The Su-Schrieffer-Heeger model of polyacetylene is a chain with alternating weak and strong bonds. If it ends on weak bonds, each end holds a state near zero energy, and the overlap of the two splits them slightly. A graphene ribbon with zigzag edges contains the same chain, laid across its width. For an electron with wave number $k$ along the ribbon (period $a$), the hoppings from edge to edge alternate between $tg$ and $t$, with $g=2\cos(ka/2)$ and $t$ the nearest-neighbour hopping. The figure follows the lowest positive level of one such ribbon in this tight-binding model.

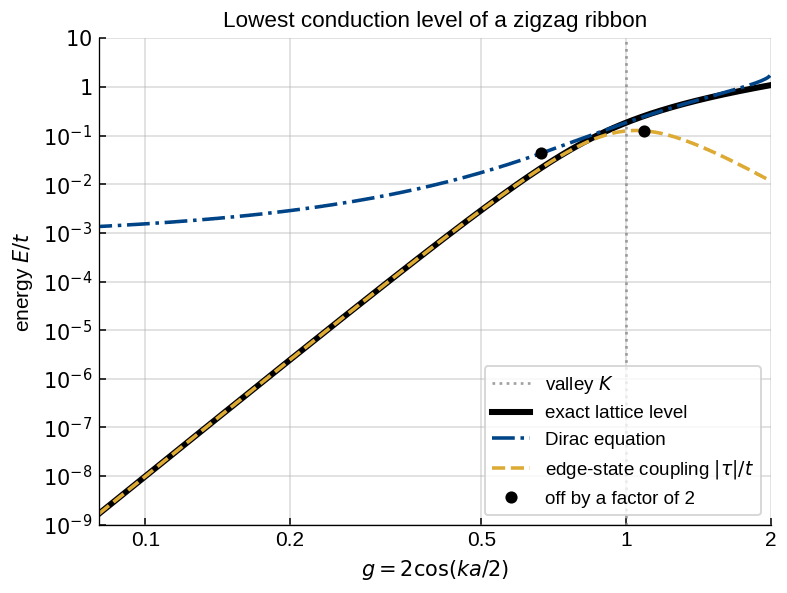

**What carries over.** For $g<1$ the end bonds are the weak ones, and the chain's end states become the ribbon's edge states. Their amplitude shrinks by a factor $g$ from each zigzag chain to the next, so $N$ chains give a coupling close to $tg^N$ when $g$ is small. The straight part of the black curve therefore counts the chains. Read its rise between $g=0.1$ and $g=0.2$, take the logarithm to base 2, and round to a whole number: that is $N$.

**What changes.** In polyacetylene the bond alternation is a property of the material, and it is weak enough for a continuum description. In the ribbon, $k$ sets it: in a single sample, the end bonds range from zero to twice the strength of the bonds next to them. The Dirac equation, which is the continuum description here, needs an envelope that varies little from chain to chain. It does well around the dotted line, but at $g=0.2$ the edge state drops to a fifth at each step, and the blue curve lies far above the black one.

**How long does an electron take to cross?** Put it in one edge state, with a definite $k$. This is an equal mixture of the levels at $+E$ and $-E$, and it has moved to the opposite edge after

$$t_{\rm cross}=\frac{\pi\hbar}{2E}.$$

With $t=3$ eV and $\hbar=0.658$ eV fs, this is about $0.34\ \text{fs}$ divided by the plotted $E/t$. Take the black curve at $g=0.2$: you should find between 0.1 and 0.2 ns. At $g=0.5$ the same step gives roughly 0.1 ps, so a change of wave number alone alters the crossing time a thousandfold. The blue curve at $g=0.2$ would also have given about 0.1 ps.

Wider ribbons need no new plot. In the straight region each added chain multiplies the time by $1/g$, so two more chains at $g=0.2$ bring it to a few nanoseconds.

These times require both edge states to have the same energy. Electron repulsion, left out here, can magnetize the edges and shift the two states apart for each spin. Once that shift far exceeds $E$, the electron stays almost entirely on its own edge.